\section{Hagstrum survival law from a two-state model}

Let $z\geq 0$ be the height of a He$^+$ ion above the plane $z=0$ in which it scatters, and let $v_{\mathrm{in}}$ and $v_{\mathrm{out}}$ be the magnitudes of its velocity components along the surface normal before and after scattering. The premises are:
\begin{itemize}
\item Both speeds are constant, so that $z=-v_{\mathrm{in}}t$ for $t<0$ and $z=v_{\mathrm{out}}t$ for $t>0$.
\item The ion is neutralised at the rate $\Gamma(z)=A\,e^{-az}$ with $A,a>0$, and a neutral atom is not reionised.
\item The collision at $t=0$ is instantaneous and leaves the charge state unchanged.
\end{itemize}

\subsection*{Closed solution}

The smallest model has two states, ion and neutral, with probabilities $p_+$ and $p_0$:
\begin{equation}
\frac{d}{dt}\begin{pmatrix}p_+\\p_0\end{pmatrix}
=\Gamma(z(t))\,G\begin{pmatrix}p_+\\p_0\end{pmatrix},\qquad
G=\begin{pmatrix}-1&0\\1&0\end{pmatrix}.
\label{eq:master}
\end{equation}
The generators at different times are multiples of the same matrix $G$ and therefore commute. The propagator of a leg is thus $e^{sG}$, where $s$ is the time integral of $\Gamma$ over that leg. Since $G^2=-G$, the exponential series sums to
\begin{equation}
e^{sG}=1+(1-e^{-s})\,G=\begin{pmatrix}e^{-s}&0\\1-e^{-s}&1\end{pmatrix}.
\label{eq:prop}
\end{equation}
The two integrals are
\begin{equation}
s_{\mathrm{in}}=\int_{-\infty}^{0}\!A\,e^{a v_{\mathrm{in}}t}\,dt=\frac{A}{a v_{\mathrm{in}}},\qquad
s_{\mathrm{out}}=\int_{0}^{\infty}\!A\,e^{-a v_{\mathrm{out}}t}\,dt=\frac{A}{a v_{\mathrm{out}}}.
\label{eq:legs}
\end{equation}
An atom that starts as an ion survives as one with the probability given by the upper left element of $e^{s_{\mathrm{out}}G}e^{s_{\mathrm{in}}G}$:
\begin{equation}
P=\exp\!\left[-v_c\left(\frac{1}{v_{\mathrm{in}}}+\frac{1}{v_{\mathrm{out}}}\right)\right],\qquad v_c=\frac{A}{a}.
\label{eq:law}
\end{equation}

\subsection*{Numbers for He$^+$ on oxidised Al}

A He$^+$ ion of 1.5 keV arrives along the surface normal and scatters elastically through $\theta=$ 135$^\circ$ from an Al atom at rest in the oxidised surface. The masses are 4.0026 amu for He and 26.982 amu for Al, with ratio $\mu=M_{\mathrm{Al}}/M_{\mathrm{He}}$. Conservation of energy and momentum gives, for the ratio $\kappa$ of the total speeds after and before the collision,
\begin{equation}
(1+\mu)\kappa^2-2\kappa\cos\theta+1-\mu=0,\qquad
\kappa=\frac{\cos\theta+\sqrt{\mu^2-\sin^2\theta}}{1+\mu},
\label{eq:kin}
\end{equation}
where $\mu>1$ selects the positive root. Hence $\kappa=$ 0.775. With $E_0$ the incident energy, the normal speeds are $v_{\mathrm{in}}=\sqrt{2E_0/M_{\mathrm{He}}}=$ 269 km/s and $v_{\mathrm{out}}=-\kappa v_{\mathrm{in}}\cos\theta=$ 147 km/s.

The assumed rate parameters are $A=$ 4 fs$^{-1}$ and $a=$ 2 \AA$^{-1}$, so $v_c=$ 200 km/s. The survival probabilities below are therefore those of the model.

\begin{center}
\begin{tabular}{lcc}
Leg & $s$ & $e^{-s}$\\
\hline
Inward & 0.744 & 0.475\\
Outward & 1.36 & 0.257
\end{tabular}
\end{center}

The outward leg has the larger exponent because $v_{\mathrm{out}}<v_{\mathrm{in}}$. Numerical time integration of $\Gamma$, followed by multiplication of the two propagators, gives $P=$ 0.1223. Equation~(\ref{eq:law}) gives $P=$ 0.1223.

How does the survival probability in this model change with the incident energy? The figure shows $e^{-s_{\mathrm{in}}}$, $e^{-s_{\mathrm{out}}}$ and their product $P$ against $E_0$, with $\theta=$ 135$^\circ$, $A=$ 4 fs$^{-1}$ and $a=$ 2 \AA$^{-1}$ held fixed. All three rise with energy, and survival on the outward leg stays below that on the inward leg over the whole range.

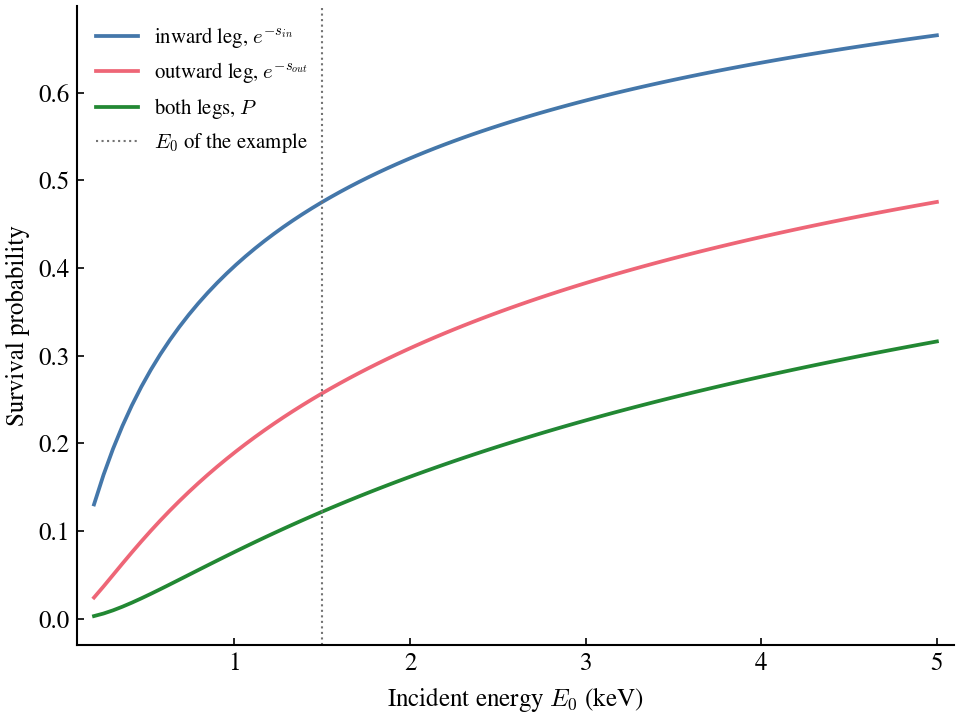

\subsection*{Comparison with the general statement}

For any non-negative rate $\Gamma(z)$ with a finite integral, the substitution $z=-v_{\mathrm{in}}t$ on the inward leg and $z=v_{\mathrm{out}}t$ on the outward leg turns the total exponent into
\begin{equation}
s_{\mathrm{in}}+s_{\mathrm{out}}=\left(\frac{1}{v_{\mathrm{in}}}+\frac{1}{v_{\mathrm{out}}}\right)\int_0^\infty\Gamma(z)\,dz .
\label{eq:general}
\end{equation}
The dependence on the speeds thus follows from the constant normal speeds and the irreversible neutralisation. The exponential form of the rate enters through the value of the integral, $v_c=A/a$, which reproduces Eq.~(\ref{eq:law}).